# Stacking faults and the 111–200 separation of an fcc cobalt film

**Lecturer:** Take a model of a cobalt film in its metastable fcc form. Its grains are randomly oriented, its lattice parameter is an assumed 0.355 nm, and the X-ray wavelength is 0.15 nm. In each grain one set of 111 planes carries deformation faults, with an assumed probability $p=$ 0.02 per layer. Let $\Delta$ be the change of $2\theta_{200}-2\theta_{111}$, in degrees, relative to a fault-free film with the same wavelength and lattice parameter. What happens to $\Delta$ if we change one thing at a time?

1. $p$ rises to an assumed 0.03.
2. The wavelength is halved to 0.075 nm.
3. The lattice expands equally in all directions by an assumed fraction $e=$ 0.002.
4. All grains have [111] along the film normal, and all faults lie parallel to the surface.

**Student:** Why should there be a $\Delta$ at all? Faults are random. They should broaden the lines, not move them.

**Lecturer:** Follow the phase from layer to layer. For a reflection $hkl$, put $L_0=h+k+l$, taken along the normal of the faulted planes. Let $L$ be the continuous coordinate along that normal, with the in-plane part of the diffraction vector fixed. One layer spacing $a/\sqrt3$ contributes the phase $2\pi L/3$. The sideways step between layers contributes $-2\pi L_0/3$, up to multiples of $2\pi$, so the total vanishes at $L=L_0$. A deformation fault reverses one sideways step, and hence its phase. If steps are reversed independently, the mean phase factor per step is

$$z=(1-p)\,e^{-2\pi iL_0/3}+p\,e^{2\pi iL_0/3}.$$

Over $m$ steps the mean is $z^m$. With $r=|z|<1$ and $\chi=2\pi L/3+\arg z$, the sum over layer pairs in a thick grain gives

$$I\propto 1+2\sum_{m=1}^{\infty}r^m\cos m\chi=\frac{1-r^2}{1-2r\cos\chi+r^2}.$$

The value of $r$ sets the width. The peak sits where $\chi$ is a multiple of $2\pi$, so a change in $\arg z$ moves it.

**Student:** But a reversed step could push the peak either way.

**Lecturer:** The sign of the imaginary part decides. For $L_0=1$,

$$z=-\tfrac12-\tfrac{\sqrt3}{2}\,i\,(1-2p),\qquad \arg z=-\frac{2\pi}{3}-\frac{\sqrt3}{2}p+O(p^2).$$

For $L_0=2$, $z$ is the complex conjugate. The peak condition then gives, to first order in $p$,

$$\Delta L=+\frac{3\sqrt3\,p}{4\pi}\ \ (L_0=1),\qquad \Delta L=-\frac{3\sqrt3\,p}{4\pi}\ \ (L_0=2).$$

For $L_0=3$, $z=1$ and nothing moves. Negative $L_0$ follows from $I(-\mathbf g)=I(\mathbf g)$, where $\mathbf g$ is the diffraction vector divided by $2\pi$.

The peaks for $L_0=1$ and $L_0=2$ are equally broad but lie on opposite sides of the fault-free position. The curves show the thick-grain sum for $I$ against $L-L_0$, with $p=$ 0.02. Random faults thus do broaden the peaks, as you expected, but they also move them.

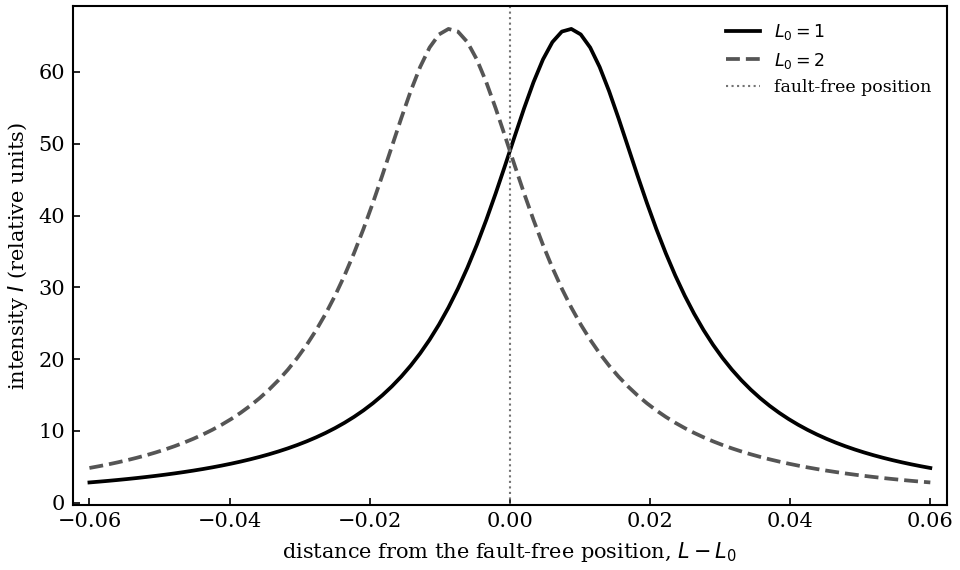

**Student:** That is a shift in $L$. I read angles.

**Lecturer:** Write $N=h^2+k^2+l^2$. Along the rod,

$$|\mathbf g|^2=\frac{N+(L^2-L_0^2)/3}{a^2},\qquad \sin\theta=\frac{\lambda|\mathbf g|}{2}.$$

Differentiation gives, in radians,

$$\delta(2\theta)=\frac{2L_0\,\Delta L}{3N}\tan\theta .$$

We define the position of a powder line as the mean of its component peak positions, weighted by the number of family members. Of the eight 111 members, six have $|L_0|=1$ and two have $|L_0|=3$. All six 200 members have $|L_0|=2$. Hence

$$\delta(2\theta_{111})=+\frac{\sqrt3\,p}{8\pi}\tan\theta_{111},\qquad \delta(2\theta_{200})=-\frac{\sqrt3\,p}{4\pi}\tan\theta_{200}.$$

Subtract, and multiply by $180/\pi$ to get degrees:

$$\boxed{\Delta=-\frac{45\sqrt3}{\pi^2}\,p\left[\tan\theta_{200}+\tfrac12\tan\theta_{111}\right]}$$

The lines move towards each other.

## Reasoning first

**Student:** Then change 1 is easy. $\Delta$ is proportional to $p$, so it becomes more negative by half. For change 2, half the wavelength gives half the shift.

**Lecturer:** Your first answer holds. In the second, what is halved?

**Student:** The sines, by Bragg's law. And $\tan\theta=\sin\theta/\sqrt{1-\sin^2\theta}$. When the sine falls, the root in the denominator grows. So each tangent drops to less than half, and so does $|\Delta|$.

**Lecturer:** Now the expansion.

**Student:** Larger $a$, smaller angles, smaller tangents. $|\Delta|$ shrinks, so the lines should move apart again.

**Lecturer:** You have followed $\Delta$, but its fault-free reference moves too. Bragg's law gives $\delta(2\theta)=-2e\tan\theta$ in radians, to first order in $e$. The 200 line has the larger tangent and moves down further, so the reference separation narrows. As for $\Delta$, each tangent changes by the fraction $-e/\cos^2\theta$. The fractional loss of $|\Delta|$ is therefore a weighted mean of $e/\cos^2\theta_{111}$ and $e/\cos^2\theta_{200}$.

**Student:** And texture? The formula contains no orientation, so change 4 should do nothing.

**Lecturer:** The factor $\tfrac12$ before $\tan\theta_{111}$ contains the average over all eight members. Texture lets you select among them.

**Student:** So if I measure the 111 planes parallel to the surface, I have $|L_0|=3$. That line stays put, the second term disappears, and $|\Delta|$ falls. If I tilt to the other 111 planes, I lose the two unmoved members from the average. The 111 shift grows by $\tfrac43$, and the factor $\tfrac12$ becomes $\tfrac23$.

**Lecturer:** Yes. Those planes have normals at 70.5° to the film normal. The 200 normals lie at 54.7°, and their term is unchanged because every member has $|L_0|=2$.

## Then calculation

**Lecturer:** The angles follow from $\sin\theta_{111}=\sqrt3\lambda/(2a)$ and $\sin\theta_{200}=\lambda/a$. For the starting film, $\tan\theta_{111}=$ 0.393 and $\tan\theta_{200}=$ 0.466.

| Model film | $\Delta$ in degrees | Effect on $\lvert\Delta\rvert$ |
|---|---:|---|
| Starting film | −0.1047 | reference |
| 1. More faults | −0.1570 | larger |
| 2. Half the wavelength | −0.04884 | less than half |
| 3. Expanded lattice | −0.1044 | smaller |
| 4a. Texture, 111 planes parallel to surface | −0.07363 | smaller |
| 4b. Texture, tilted 111 planes | −0.1150 | larger |

**Student:** In row 3, $|\Delta|$ loses 0.239 %. But I measure the whole separation. Which effect wins?

**Lecturer:** The reference separation changes by −0.0167°, while $\Delta$ changes by 2.50 × 10⁻⁴°. Their sum is −0.0164°, so the measured lines move closer together.

**Student:** Then, if I keep using the old lattice parameter, I will blame faults for the expansion.

**Lecturer:** You would add 0.00314 to $p$, although $p$ has not changed. The 111 line by itself exposes the mistake. The faults in the starting film move it by +0.0311°, whereas the expansion moves it by −0.0899°. Faults bring the two lines together from opposite sides; expansion moves both down, the 200 line further.